# The free position variance: margin comments on a wrong attempt and its repair

## The law and the model

**Beside the statement.** A particle of mass $m$ moves on a line under $H=p^2/2m$ for $t>0$. If its normalised initial state $\psi$ has finite second moments of position and momentum, its position variance obeys

$$\Delta x^2(t)=\Delta x^2(0)+\frac{2Ct}{m}+\frac{\Delta p^2\,t^2}{m^2},\qquad C=\tfrac12\langle xp+px\rangle-\langle x\rangle\langle p\rangle. \tag{1}$$

Here $\Delta x^2$ and $\Delta p^2$ are variances, and quantities without a time label refer to $t=0$. Lines (W1) to (W3) below are a **wrong** use of this law. The proof of the law follows in the mended derivation.

**Beside "finite second moments".** The momentum amplitude is $\phi(p)=(2\pi\hbar)^{-1/2}\int e^{-ipx/\hbar}\psi(x)\,dx$, on which $x$ acts as $i\hbar\,\partial_p$. The premise says that $x\psi$ and $p\psi$ are both square integrable. By Parseval's theorem,

$$\langle x^2\rangle=\hbar^2\int|\phi'|^2dp,\qquad \langle p^2\rangle=\int p^2|\phi|^2dp=\hbar^2\int|\psi'|^2dx. \tag{2}$$

Derivatives are taken on the whole line, in the sense of distributions. If a derivative is not a square-integrable function, the corresponding moment is infinite. The symbol $\tfrac12\langle xp+px\rangle$ stands for $\mathrm{Re}\langle x\psi|p\psi\rangle$, which exists under the premise.

**Beside the model.** The loosely bound electron of H⁻ is modelled as a particle of mass $m=m_e$ in the one-dimensional well $V=-g\,\delta(x)$, with $g>0$. The bound state and its binding energy are

$$\psi_b=\sqrt\kappa\,e^{-\kappa|x|},\qquad \kappa=\frac{mg}{\hbar^2},\qquad E_b=\frac{\hbar^2\kappa^2}{2m}.$$

We assume $E_b$ = 0.75 eV, so all numbers below belong to this model. At $t=0$ the well is removed instantaneously. The wavefunction is unchanged at that instant and evolves freely afterwards. Since $\psi_b$ is even, $\langle x\rangle=0$ and

$$\Delta x^2(0)=2\kappa\int_0^\infty x^2e^{-2\kappa x}dx=\frac1{2\kappa^2}.$$

This gives $\kappa$ = 4.44 nm⁻¹ and an initial width $\Delta x(0)$ = 0.159 nm. The task is to find the width at later times.

## The wrong attempt

**(W1) Replace the state by a top-hat of the same width.** Take $\chi(x)=(2a)^{-1/2}$ for $|x|<a$ and zero outside. Its position variance is $a^2/3$. Matching this to $1/(2\kappa^2)$ gives $a=\sqrt{3/2}\,/\kappa$, which is 0.276 nm.

**(W2) Declare the top-hat fit for the law (wrong).** "The function is constant inside and zero outside, so $p\chi=-i\hbar\chi'=0$. Both second moments are therefore finite, and (1) applies with $C=0$ and $\Delta p^2=\hbar^2\int_{-a}^{a}|\chi'|^2dx=0$."

**(W3) Read off the answer (wrong).** "Equation (1) reduces to $\Delta x^2(t)=a^2/3$. The released electron keeps its width of 0.159 nm for all time."

## The symptom

**Beside the values in (W2).** They give

$$\Delta x^2\Delta p^2-C^2=0.$$

For any state that meets the premise of (1), this combination is at least $\hbar^2/4$, as is proved in (8) below. Either the values are miscalculated or the top-hat does not meet the premise.

**Beside "$\Delta p=0$".** Zero variance would put all the probability at a single momentum. The Fourier transform of the top-hat is instead

$$\tilde\chi(p)=\sqrt{\frac{\hbar}{\pi a}}\;\frac{\sin(pa/\hbar)}{p}, \tag{3}$$

whose square is a continuous density spread over the whole momentum axis. The attempt contradicts the momentum distribution of its own state.

## The faulty line

**Beside "constant inside and zero outside".** The fault is in (W2), which differentiates on the open intervals and omits the two jumps. On the whole line,

$$\chi'(x)=\frac{\delta(x+a)-\delta(x-a)}{\sqrt{2a}},$$

and this is not a square-integrable function. The same failure can be followed in momentum space without squaring a delta function. From (3), the second moment collected up to a cutoff $P$ is

$$\int_{-P}^{P}p^2|\tilde\chi|^2dp=\frac{\hbar}{\pi a}\left[P-\frac{\hbar}{2a}\sin\frac{2Pa}{\hbar}\right]. \tag{4}$$

It grows without bound as $P\to\infty$. The density has a $p^{-2}$ envelope, which is integrable, but the weight $p^2$ cancels that decay. Thus $\chi$ is a normalised state with **infinite** $\Delta p$. The vector $p\chi$ is not in the Hilbert space, the scalar product that defines $C$ is not available, and the premise of (1) fails.

## The mended derivation

**Beside "$x(t)=x+pt/m$".** Free evolution multiplies the momentum amplitude by a phase, $\phi_t=e^{-ip^2t/2m\hbar}\phi$. The momentum distribution, and with it $\langle p\rangle$ and $\Delta p^2$, is therefore constant. The product rule gives

$$i\hbar\,\partial_p\phi_t=e^{-ip^2t/2m\hbar}\left(i\hbar\,\phi'+\frac{pt}{m}\,\phi\right). \tag{5}$$

The bracket is the Heisenberg operator $x+pt/m$ acting on the initial state. The premise enters here: it makes each term in the bracket square integrable, so that the norm of their sum can be expanded.

**Beside "square and average".** Taking the scalar product of (5) with $\phi_t$ gives $\langle x\rangle_t=\langle x\rangle+\langle p\rangle t/m$. Introduce the two vectors

$$u=(x-\langle x\rangle)\psi,\qquad v=(p-\langle p\rangle)\psi,$$

with $\|u\|^2=\Delta x^2(0)$ and $\|v\|^2=\Delta p^2$. The phase in (5) drops out of scalar products, so at time $t$ these vectors may be replaced by $u+tv/m$ and $v$. Hence

$$\Delta x^2(t)=\left\|u+\frac tm v\right\|^2=\|u\|^2+\frac{2t}{m}\,\mathrm{Re}\langle u|v\rangle+\frac{t^2}{m^2}\|v\|^2. \tag{6}$$

Expanding the cross term gives $\mathrm{Re}\langle u|v\rangle=\mathrm{Re}\langle x\psi|p\psi\rangle-\langle x\rangle\langle p\rangle=C$. This proves (1), with no assumption on the shape of the packet beyond the two finite moments.

**Beside "$C$ vanishes for real wavefunctions".** Inserting $p=-i\hbar\,\partial_x$ and taking the real part gives

$$C=\hbar\int(x-\langle x\rangle)\,\mathrm{Im}(\psi^*\psi')\,dx.$$

If $\psi$ is real up to a constant phase, the integrand is zero. This is a statement about the initial instant. At later times

$$C(t)=\mathrm{Re}\left\langle u+\frac tm v\,\middle|\,v\right\rangle=C+\frac{\Delta p^2\,t}{m}, \tag{7}$$

so an initially real packet acquires a positive correlation between position and momentum.

**Beside "conserved".** Define $D(t)=\Delta x^2(t)\,\Delta p^2-C(t)^2$. Multiplying (1) by $\Delta p^2$ produces the time-dependent terms $2C\Delta p^2t/m+\Delta p^4t^2/m^2$. Squaring (7) produces the same two terms. They cancel in the difference, and $D(t)=D(0)$.

**Beside "at least $\hbar^2/4$".** The imaginary part of the cross term is fixed by normalisation:

$$\mathrm{Im}\langle u|v\rangle=-\frac\hbar2\int x\,\frac{d|\psi|^2}{dx}\,dx=\frac\hbar2.$$

The boundary term in this integration by parts vanishes. Indeed, $x|\psi|^2$ has an integrable derivative under the premise, so it has limits at $\pm\infty$, and a nonzero limit would make $|\psi|^2$ non-integrable. The Cauchy–Schwarz inequality now gives $\|u\|^2\|v\|^2\ge|\langle u|v\rangle|^2=C^2+\hbar^2/4$, that is,

$$D=\Delta x^2\Delta p^2-C^2\ge\frac{\hbar^2}{4}. \tag{8}$$

In particular $\Delta p^2>0$. The coefficient of $t^2$ in (1) is then positive, and no state that meets the premise can keep its width as (W3) claims.

**Beside the top-hat's true variance.** Equation (5) also holds for the smooth function $\tilde\chi$. Its first term is square integrable, because $\langle x^2\rangle=a^2/3$. Its second term is not square integrable for $t>0$, by (4). If the sum were square integrable, subtracting the first term would make the second so as well, a contradiction. By (2), the position variance of the top-hat is therefore infinite at every $t>0$. Correcting (W2) while keeping (W1) gives no finite width, and the replacement of the state must be abandoned too.

**Beside the cusp of the bound state.** The function $\psi_b$ is continuous, so its derivative contains no delta function:

$$\psi_b'=-\kappa\,\mathrm{sgn}(x)\,\psi_b,\qquad \Delta p^2=\hbar^2\int|\psi_b'|^2dx=\hbar^2\kappa^2,$$

where $\langle p\rangle=0$ because $\psi_b$ is real. Its momentum amplitude is

$$\phi_b(p)=\sqrt{\frac2\pi}\;\frac{(\hbar\kappa)^{3/2}}{p^2+\hbar^2\kappa^2}.$$

The density falls as $p^{-4}$, which leaves the second moment finite. The fourth moment diverges, but the proof of (1) does not use it. The bound state thus meets the premise.

The form $-\hbar^2\int\psi_b\psi_b''\,dx$ gives the same variance when the singular term in $\psi_b''=\kappa^2\psi_b-2\kappa^{3/2}\delta(x)$ is kept. The smooth part contributes $-\hbar^2\kappa^2$ and the delta function contributes $+2\hbar^2\kappa^2$.

**Beside the mended answer.** Since $\psi_b$ is real, $C=0$, and (1) becomes

$$\boxed{\Delta x^2(t)=\frac1{2\kappa^2}+\frac{\hbar^2\kappa^2t^2}{m^2}=\frac1{2\kappa^2}\left(1+\frac{t^2}{\tau^2}\right)} \tag{9}$$

with

$$\tau=\frac{m}{\sqrt2\,\hbar\kappa^2}=\frac{\hbar}{2\sqrt2\,E_b}.$$

The conserved combination is $D=\hbar^2/2$, which satisfies (8). The variance doubles at $t=\tau$, which is 0.310 fs. As $t\to\infty$, the ratio $\Delta x(t)/t$ tends to the spreading speed $\hbar\kappa/m=\sqrt{2E_b/m}$, which is 0.514 nm/fs.

## The size of the error

**Beside (W3) and (9).** The mended width exceeds the wrong one by the factor $\sqrt{1+t^2/\tau^2}$, which grows without bound. The attempt misses the fraction $t^2/(t^2+\tau^2)$ of the variance. For the model electron:

| $t$ (fs) | Wrong $\Delta x$ (nm) | Mended $\Delta x$ (nm) | Mended / wrong | Variance missed (%) |
|---|---|---|---|---|
| 0.1 | 0.159 | 0.167 | 1.05 | 9.4 |
| 0.3 | 0.159 | 0.222 | 1.39 | 48.3 |
| 1 | 0.159 | 0.538 | 3.37 | 91.2 |
| 3 | 0.159 | 1.55 | 9.72 | 98.9 |

**Beside "the same width" in (W1).** The two initial states have the squared overlap

$$|\langle\chi|\psi_b\rangle|^2=\frac{2\,(1-e^{-\kappa a})^2}{\kappa a},$$

which equals 0.814. Unitary evolution preserves this value. Yet at every $t>0$ one state has the finite variance (9) and the other has infinite variance. This overlap and equal initial widths together place no upper bound on the error in the later width.

**Beside a top-hat with sloping edges.** Let the amplitude be constant for $|x|\le b$ and fall linearly to zero over a further distance $w$ on each side. Normalisation fixes the squared height at $3/[2(3b+w)]$. This real, continuous state meets the premise, with $C=0$ and

$$\Delta x^2(0)=\frac{10b^3+10b^2w+5bw^2+w^3}{10\,(3b+w)},\qquad \Delta p^2=\frac{3\hbar^2}{w\,(3b+w)}.$$

Matching $\Delta x^2(0)$ to $1/(2\kappa^2)$ fixes the overall scale but leaves $r=w/b$ free. The ratio $S$ of this state's spreading speed to that of $\psi_b$ then obeys

$$S^2=\frac{\Delta p^2}{\hbar^2\kappa^2}=\frac{2\,\Delta x^2(0)\,\Delta p^2}{\hbar^2}=\frac{3\,(10+10r+5r^2+r^3)}{5r\,(3+r)^2}.$$

For $r$ = 1, 0.1 and 0.01, the ratio $S$ is 0.987, 2.63 and 8.18, respectively. The predicted speed is thus set by the chosen edge, which the initial width does not determine. As $r\to0$, $rS^2\to2/3$: the spreading speed diverges on approach to the top-hat, the state to which (W2) assigned a spreading speed of zero.

The constant width of (W3) is compared, on logarithmic axes, with the mended width (9) and with the widths of two top-hats with sloping edges, $r$ = 0.1 and 0.01, all starting from $\Delta x(0)$ = 0.159 nm. The bound state stays close to the wrong answer only for $t\ll\tau$ = 0.310 fs and later spreads in proportion to $t$. The steeper the edge, the earlier the top-hat leaves the horizontal line, so approaching the state of (W1) takes the width further from the claim of (W3).

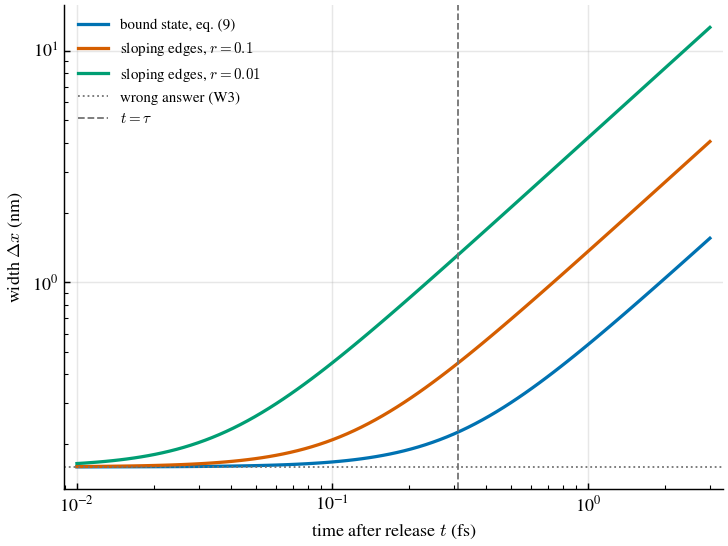

